**Problem.** Free fermions of one spin species occupy a periodic $4\times4$ square lattice ($N=16$, unit spacing) at zero chemical potential. The hopping matrix $K$ has entries $-t$ between nearest neighbours, with $t$ = 1 eV, and $\beta$ = 12 eV⁻¹. Model double precision as a relative error of at most $u=2^{-53}$ in each entry of the matrices entering the final solve, with other operations error-free.

Find the $\beta$ at which storing $B=B(\beta,0)=e^{-\beta K}$ can spoil (a) its smallest singular value and (b) the Green function $G_{ij}=\langle c_ic_j^\dagger\rangle$. (c) Stabilise $G$ and evaluate its nearest-neighbour element. Norms are spectral norms.

**Solution.**

*Where the scales come from.* The levels $\varepsilon_k=-2t(\cos k_x+\cos k_y)$ span $W=8t$ = 8 eV. The singular values $d_k=e^{-\beta\varepsilon_k}$ of $B$ therefore span a factor $e^{\beta W}$ = 4.92 × 10⁴¹. Fermi statistics gives $G=(1+B)^{-1}$, with eigenvalues $1/(1+d_k)$, so $\|G\|\le1$.

*What rounding can do.* Since $-\beta K$ has nonnegative entries, so does $B$. Hence

$$\|\delta B\|\le u\|B\|=ue^{\beta W/2}\equiv\eta .$$

The allowed error pattern $\delta B_{ij}=u\,e^{iQ\cdot(r_i-r_j)}B_{ij}$, with $Q=(\pi,\pi)$ or $(\pi,0)$, has phases $\pm1$. It shifts $d_k$ by $ud_{k-Q}$, and so attains the bound at $k=Q$.

*(a) The smallest scale goes first.* For $Q=(\pi,\pi)$, $d_Q=e^{-\beta W/2}$ acquires the relative error $ue^{\beta W}$. This reaches one at

$\beta_1=\ln(1/u)/W$ = 4.59 eV⁻¹.

*(b) Why $G$ survives longer.* From $\delta G=-(1+B+\delta B)^{-1}\delta B\,G$ follows $\|\delta G\|\le\eta/(1-\eta)$ for $\eta<1$. At $\beta_1$ this bound is still 1.05 × 10⁻⁸. For $Q=(\pi,0)$, however, $d_Q=1$, and the eigenvalue $1/2$ of $G$ becomes $1/(2+\eta)$. Its error is of order one when $\eta=1$, at

$\beta_2=2\ln(1/u)/W$ = 9.18 eV⁻¹.

At the given $\beta$, $\eta$ = 7.79 × 10⁴, and this pattern turns $1/2$ into 1.28 × 10⁻⁵.

*(c) Separate the scales before adding.* Write $B=UDV$ with $U$ invertible and $D$ positive and diagonal. Split $D=D_bD_s$, where $D_b=\max(D,1)$ and $D_s=\min(D,1)$ along the diagonal. Then

$$1+B=UD_b\,(D_b^{-1}U^{-1}+D_sV),$$

and inversion gives

$$\boxed{G=(D_b^{-1}U^{-1}+D_sV)^{-1}D_b^{-1}U^{-1}}\equiv M^{-1}R ,$$

with $M$ the bracket and $R=D_b^{-1}U^{-1}$. No entry of $D_b^{-1}$ or $D_s$ exceeds one.

*Getting the factors without forming $B$.* Take $U$ as the orthogonal eigenvector matrix of $K$, and $V=U^T$. Each time slice $e^{-\Delta\tau K}$ then multiplies the diagonal entries of $D$ by $e^{-\Delta\tau\varepsilon_k}$, so different scales are never added.

*Why $M$ is safe to invert.* With $V=U^T$, $M=(D_b^{-1}+D_s)U^T$ has singular values $1+e^{-\beta|\varepsilon_k|}$, between 1 and 2, while $\|R\|\le1$. Bounding the errors by their Frobenius norms gives $\|\delta M\|\le2u\sqrt N$ and $\|\delta R\|\le u\sqrt N$. Since $\delta G=(M+\delta M)^{-1}(\delta R-\delta M\,G)$,

$$\|\delta G\|\le\frac{3u\sqrt N}{1-2u\sqrt N}.$$

This equals 1.33 × 10⁻¹⁵, independently of $\beta$.

The two errors caused by storing $B$ climb exponentially with $\beta$, while the bound for the stabilised $G$ stays flat, all plotted for $t$ = 1 eV and the same $u$. The relative error $ue^{\beta W}$ of the smallest singular value, for $Q=(\pi,\pi)$, reaches one at $\beta_1$. The error $\eta/[2(2+\eta)]$ in the eigenvalue $1/2$ of $G$, for $Q=(\pi,0)$, rises with half that slope on the logarithmic scale and levels off at $1/2$ beyond $\beta_2$.

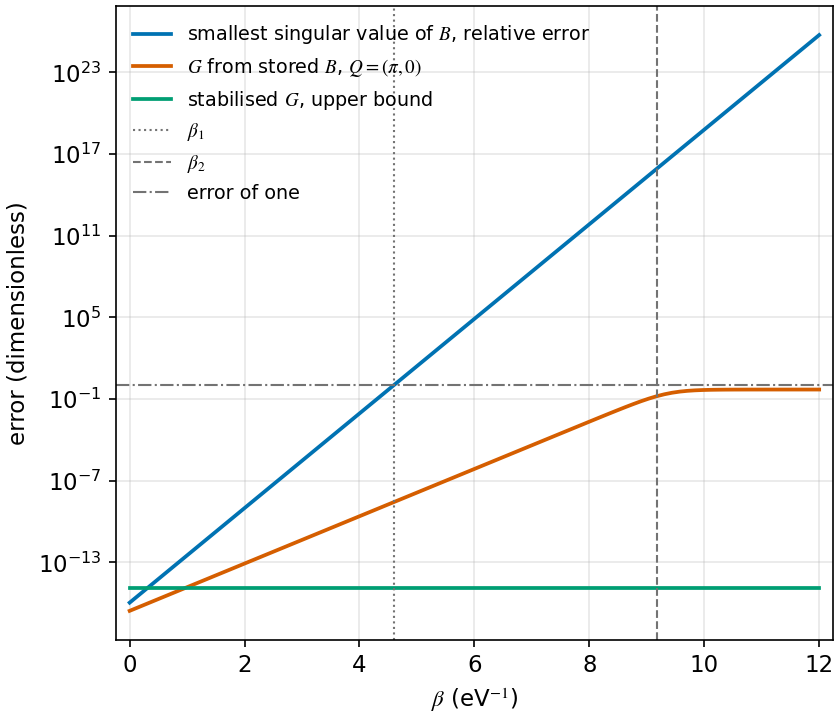

*The number.* The eigenvalues of $M^{-1}R$ are $g_k=\tfrac12[1+\tanh(\beta\varepsilon_k/2)]$. In the nearest-neighbour element $G_{\rm nn}=N^{-1}\sum_k g_k\cos k_x$, square symmetry replaces $\cos k_x$ by $-\varepsilon_k/4t$. The levels $\pm4t$ occur once each, $\pm2t$ four times each and zero six times, so

$$G_{\rm nn}=-\frac{\tanh2\beta t+2\tanh\beta t}{16}.$$

At $\beta t$ = 12, this gives $G_{\rm nn}$ = −0.1875.